# The channel's own resistance in the gate input of a saturated MOSFET

The gate of a saturated long-channel MOSFET draws a current that is not purely capacitive, because the channel charge must travel to follow the gate voltage. This guide derives the result

$$
Y_g=j\omega C_{gs}+\frac{\omega^2C_{gs}^2}{5g_m}+O(\omega^3),\qquad C_{gs}=\tfrac23WLC_{ox},
$$

and shows that, to this order, $Y_g$ is the admittance of $C_{gs}$ in series with a resistance $1/(5g_m)$. At each **Predict** mark, cover the lines below it and write down your own next step.

## 1. Premises and conventions

Take an n-channel transistor of width $W$ and channel length $L$, with gate capacitance per area $C_{ox}$. The coordinate $x$ runs from the source ($x=0$) to the drain end of the channel ($x=L$). The premises are:

1. **Gradual channel.** The mobile charge per area has magnitude $C_{ox}u(x,t)$, with $u=V_{GS}(t)-V_T-V(x,t)$, where $V$ is the channel potential relative to the source. The threshold voltage $V_T$ is the same at all $x$ and constant in time.
2. **Drift with constant mobility.** The channel current is carried by drift, with mobility $\mu$.
3. **Saturation.** The mobile charge vanishes at the drain end, $u(L,t)=0$, and $L$ stays fixed.
4. **Intrinsic device.** Overlap capacitances and the resistance of the gate electrode are left out. Source, drain and body are held at constant voltages.
5. **Small signal.** The gate voltage is a constant plus $\mathrm{Re}(v_ge^{j\omega t})$, and terms of second order in $v_g$ are dropped. Current into the gate counts as positive, and $Y_g=i_g/v_g$.

Write $U$ for the constant part of $V_{GS}-V_T$, with $U>0$. At the source $V=0$, so $u(0,t)=U+\mathrm{Re}(v_ge^{j\omega t})$.

## 2. The equation for the channel charge

Let $I(x,t)$ be the conventional current flowing toward the source at position $x$. By premise 2 it equals width times charge per area times mobility times potential gradient. Since $V_{GS}$ does not depend on $x$, $\partial V/\partial x=-\partial u/\partial x$, and

$$
I=\mu WC_{ox}\,u\frac{\partial V}{\partial x}=-\mu WC_{ox}\,u\frac{\partial u}{\partial x}.
$$

**Predict:** electrons carry this current toward the drain. What does conservation of charge say about a short piece of channel?

The magnitude of the stored electron charge grows by what enters on the source side minus what leaves on the drain side:

$$
WC_{ox}\frac{\partial u}{\partial t}=-\frac{\partial I}{\partial x}.
$$

Insert $I$ and use $u\,\partial u/\partial x=\tfrac12\partial(u^2)/\partial x$:

$$
\frac{\partial u}{\partial t}=\frac{\mu}{2}\frac{\partial^2(u^2)}{\partial x^2}.
$$

A quasi-static model would give the charge its steady profile at every instant. Here the left side is kept, and the delay follows from it.

## 3. The steady state and the transconductance

**Predict:** with $\partial u/\partial t=0$, what shape does $u^2$ take along the channel?

Its second derivative vanishes, so $u^2$ is linear in $x$. It equals $U^2$ at the source and zero at the drain end. With the scaled distance from the drain end, $y=1-x/L$, the steady profile is

$$
u_0=U\sqrt y .
$$

The current in terms of $y$ is $I=\dfrac{\mu WC_{ox}}{2L}\dfrac{\partial(u^2)}{\partial y}$, because $\partial/\partial x=-(1/L)\,\partial/\partial y$. For the steady profile this gives

$$
I_D=\frac{\mu WC_{ox}U^2}{2L},\qquad g_m=\frac{dI_D}{dU}=\frac{\mu WC_{ox}U}{L}.
$$

Define the time

$$
\tau=\frac{L^2}{\mu U},\qquad\text{so that}\qquad g_m=\frac{WLC_{ox}}{\tau}.
$$

This last form will turn a time in the channel into a resistance at the gate.

## 4. The small-signal equation

Write $u=u_0+\mathrm{Re}(\tilde u\,e^{j\omega t})$. To first order, the varying part of $u^2$ has the phasor $2u_0\tilde u$. The charge equation becomes

$$
j\omega\tilde u=\frac{\mu}{L^2}\frac{d^2(u_0\tilde u)}{dy^2}.
$$

**Predict:** which combination makes a better unknown than $\tilde u$ itself?

The product $u_0\tilde u$ stands under the derivatives, so use its scaled form

$$
p(y)=\frac{u_0\tilde u}{Uv_g},\qquad \tilde u=v_g\frac{p}{\sqrt y}.
$$

Substitution and division by $\mu Uv_g/L^2$ give

$$
p''=\lambda\frac{p}{\sqrt y},\qquad \lambda=j\omega\tau .
$$

At the source, $u_0=U$ and $\tilde u=v_g$, so $p(1)=1$. At the drain end $u^2$ stays zero, so $p(0)=0$.

## 5. The gate current as an integral

The depletion charge is constant by premise 1. The change of the gate charge therefore equals the change in magnitude of the mobile charge, and

$$
i_g=j\omega WC_{ox}\int_0^L\tilde u\,dx .
$$

With $dx=-L\,dy$ and the limits exchanged,

$$
Y_g=j\omega WLC_{ox}\int_0^1\frac{p(y)}{\sqrt y}\,dy .
$$

**Predict:** what is $Y_g$ if $p$ is replaced by its solution at $\lambda=0$?

At $\lambda=0$ the equation is $p''=0$, and the boundary values give $p=y$. The integral is $\int_0^1\sqrt y\,dy=2/3$, which yields $Y_g=j\omega C_{gs}$ with $C_{gs}=\tfrac23WLC_{ox}$. The resistance must come from the next term in $\lambda$.

## 6. Solving for the profile

**Predict:** start from a term proportional to $y$. Which power of $y$ must the next term have?

On the right side, $y$ divided by $\sqrt y$ is $y^{1/2}$. Two integrations raise this to $y^{5/2}$, so each step adds $3/2$ to the exponent. Try

$$
S(y)=\sum_{k=0}^{\infty}a_k\lambda^k y^{1+3k/2},\qquad a_0=1 .
$$

Differentiating the $k$th term twice produces the factor $(1+\tfrac{3k}2)\tfrac{3k}2$ and the power $y^{3k/2-1}$. The term $k-1$ on the right side has the same powers of $\lambda$ and $y$. Equating coefficients gives

$$
a_k=\frac{a_{k-1}}{\tfrac{3k}{2}\left(1+\tfrac{3k}{2}\right)},\qquad a_1=\frac4{15},\qquad a_2=\frac1{45}.
$$

The ratio $a_k/a_{k-1}$ tends to zero, so the series converges for every $\lambda$, uniformly for $0\le y\le1$. It vanishes at $y=0$. Dividing by its value at $y=1$ meets the other boundary condition:

$$
p(y)=\frac{S(y)}{S(1)} .
$$

Two points need proof: that $S(1)\ne0$, and that no other solution fits. Suppose a solution $d(y)$ vanishes at both ends. Multiply its equation by the complex conjugate $d^*$ and integrate by parts. The boundary terms vanish: $d$ is zero at both ends, and $d'$ is finite there because $d$ is bounded and $1/\sqrt y$ is integrable. What remains is

$$
-\int_0^1|d'|^2dy=j\omega\tau\int_0^1\frac{|d|^2}{\sqrt y}\,dy .
$$

The left side is real and the right side is imaginary, so both are zero. Hence $d'=0$, and $d=0$ throughout. If $S(1)$ were zero, $S$ would be a nonzero solution of this kind, which is a contradiction. If two solutions had the required boundary values, their difference would be such a $d$, so they coincide.

The series also settles a question about premise 5. Since $\tilde u/u_0=(v_g/U)\,p/y$ and $p/y$ is bounded, the relative charge variation can be made small along the whole channel by a small $v_g$, even though $u_0$ vanishes at the drain end.

## 7. Expanding the gate admittance

Integrate the series term by term, using $\int_0^1y^{1/2+3k/2}dy=\dfrac{2}{3(k+1)}$:

$$
Y_g=j\omega WLC_{ox}\frac{N}{D},\qquad N=\sum_{k=0}^{\infty}\frac{2a_k\lambda^k}{3(k+1)},\qquad D=\sum_{k=0}^{\infty}a_k\lambda^k .
$$

The first terms are

$$
N=\frac23+\frac{4}{45}\lambda+\dots,\qquad D=1+\frac4{15}\lambda+\dots
$$

**Predict:** does the ratio $N/D$ rise or fall with $\lambda$ at first order?

The coefficient of $\lambda$ in the ratio is

$$
\frac4{45}-\frac23\cdot\frac4{15}=\frac{4}{45}-\frac8{45}=-\frac4{45}.
$$

It is negative. Because $D=1$ at $\lambda=0$, the ratio has a power series there, and

$$
Y_g=j\omega WLC_{ox}\left[\frac23-\frac4{45}j\omega\tau+O(\omega^2)\right]
=j\omega C_{gs}+\frac{4}{45}\omega^2\tau WLC_{ox}+O(\omega^3).
$$

The second term is real and positive: $-j\cdot j=1$. A positive conductance means that the gate absorbs the mean power $\tfrac12|v_g|^2\,\mathrm{Re}\,Y_g$.

**Predict:** how can $\tau$ be removed in favour of $g_m$?

From section 3, $\tau=WLC_{ox}/g_m$. Also $(WLC_{ox})^2=\tfrac94C_{gs}^2$. Therefore

$$
\frac4{45}\omega^2\tau WLC_{ox}=\frac4{45}\cdot\frac94\,\frac{\omega^2C_{gs}^2}{g_m}=\frac{\omega^2C_{gs}^2}{5g_m},
$$

which is the stated conductance:

$$
\boxed{Y_g=j\omega C_{gs}+\frac{\omega^2C_{gs}^2}{5g_m}+O(\omega^3)}
$$

## 8. Reading the result as a circuit

A capacitance $C$ in series with a resistance $R$ has the admittance

$$
Y=\frac{j\omega C}{1+j\omega RC}=j\omega C+\omega^2RC^2+O(\omega^3).
$$

**Predict:** which values of $C$ and $R$ reproduce the two terms of $Y_g$?

The linear term fixes $C=C_{gs}$. The quadratic term then requires $RC_{gs}^2=C_{gs}^2/(5g_m)$, so

$$
\boxed{R=\frac1{5g_m}}
$$

The corresponding time constant is

$$
RC_{gs}=\frac{C_{gs}}{5g_m}=\frac2{15}\tau .
$$

It has a direct meaning. The phasor of the total channel charge is $C_{gs}v_g\left(1-\tfrac2{15}j\omega\tau\right)$ to first order in $\omega$. A pure delay $t_d$ multiplies a phasor by $e^{-j\omega t_d}=1-j\omega t_d+\dots$, so the total charge lags the gate voltage by $t_d=\tfrac2{15}\tau$ at this order.

**Predict:** does the series circuit also match the next term of the expansion?

Carry one more term in each series: $\tfrac{2}{405}\lambda^2$ in $N$ and $\tfrac1{45}\lambda^2$ in $D$. The coefficient of $\lambda^2$ in $N/D$ is then

$$
\frac2{405}-\frac23\cdot\frac1{45}+\frac4{15}\cdot\frac4{45}=\frac{28}{2025}.
$$

In the same scaling the series circuit has $\dfrac{2/3}{1+2\lambda/15}$ in place of $N/D$, whose coefficient of $\lambda^2$ is $\tfrac23\left(\tfrac2{15}\right)^2=\tfrac8{675}$. This is smaller than $\tfrac{28}{2025}$. The equivalence therefore holds through second order in $\omega$ in $Y_g$ and ends at the third.

## 9. A check through the other terminals

The gate current can also be found without integrating the charge. By charge conservation it is the difference between the channel currents at the two ends.

**Predict:** which property of $p$ gives the small-signal current at a point?

The current formula of section 3 contains the derivative of $u^2$, so its small-signal part is $g_mv_g\,p'(y)$. Expanding $p=S(y)/S(1)$ to first order gives

$$
p=y+\frac4{15}\lambda\left(y^{5/2}-y\right)+O(\lambda^2).
$$

At the source end, $p'(1)=1+\tfrac25\lambda+O(\lambda^2)$. At the drain end, $p'(0)=1-\tfrac4{15}\lambda+O(\lambda^2)$. Their difference is $\tfrac23\lambda$ to first order, and

$$
g_m\cdot\frac23\,j\omega\tau=j\omega\cdot\frac23WLC_{ox}=j\omega C_{gs},
$$

in agreement with section 5. The two ends share the common term $g_mv_g$, which passes through the channel from drain to source and cancels in the gate current.

## 10. Numerical illustration

Consider a model transistor with $L=$ 0.35 µm, driven at 900 MHz, that satisfies the premises of section 1. Its assumed parameters are a width of 200 µm, a gate capacitance per area of 4.5 fF/µm², a mobility of 400 cm²/(V s) and a gate overdrive $U$ of 0.3 V. The results below belong to this model.

**Predict:** in which order should the quantities be computed?

First find $\tau$ and $\omega\tau$, which is the expansion parameter. Then find $C_{gs}$ and $g_m$, and from these the resistance and the admittance.

| Quantity | Formula | Value |
|---|---|---|
| Channel time | $\tau=L^2/(\mu U)$ | 10.2 ps |
| Expansion parameter | $\omega\tau$ | 0.0577 |
| Gate capacitance | $C_{gs}=\tfrac23WLC_{ox}$ | 210 fF |
| Transconductance | $g_m=\mu WC_{ox}U/L$ | 30.9 mA/V |
| Series resistance | $R=1/(5g_m)$ | 6.48 Ω |
| Susceptance | $\omega C_{gs}$ | 1.19 mA/V |
| Conductance | $\omega^2C_{gs}^2/(5g_m)$ | 9.14 µA/V |

The ratio of conductance to susceptance is $\omega RC_{gs}=$ 0.00770. The gate current thus leads the gate voltage by 89.56 degrees, instead of the 90 degrees of a pure capacitance.

The ratio $N/D$, summed with terms up to $k=12$, tests the truncation at this frequency. It gives a conductance of 9.1395 µA/V, against 9.1402 µA/V from the second-order formula. The relative difference is 8.1 × 10⁻⁵ for the conductance and 6.9 × 10⁻⁵ for the susceptance. For this model transistor, the gate input is therefore represented by 210 fF in series with 6.48 Ω, within these differences for the two-term admittance.

The plot below shows the gate conductance divided by its second-order value $\omega^2C_{gs}^2/(5g_m)$ against $\omega\tau$, for the ratio $N/D$ with terms up to $k=6$ and for the series circuit with $R=1/(5g_m)$. At the model transistor's $\omega\tau=$ 0.0577 both curves lie almost on the second-order formula. Towards the right edge both fall well below it, and the conductance from $N/D$ falls below that of the series circuit.

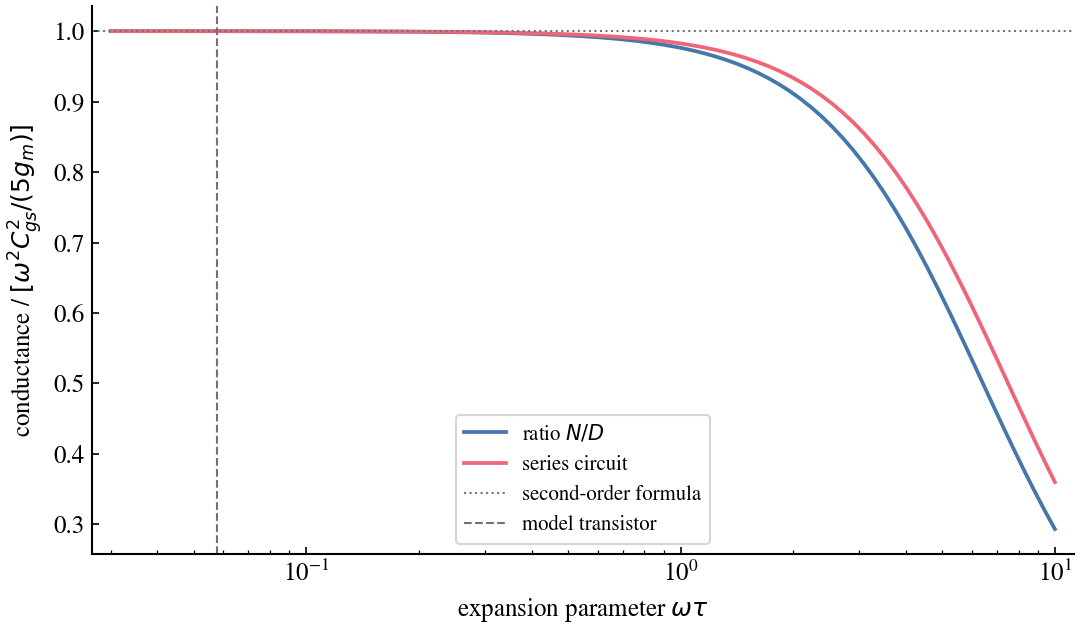

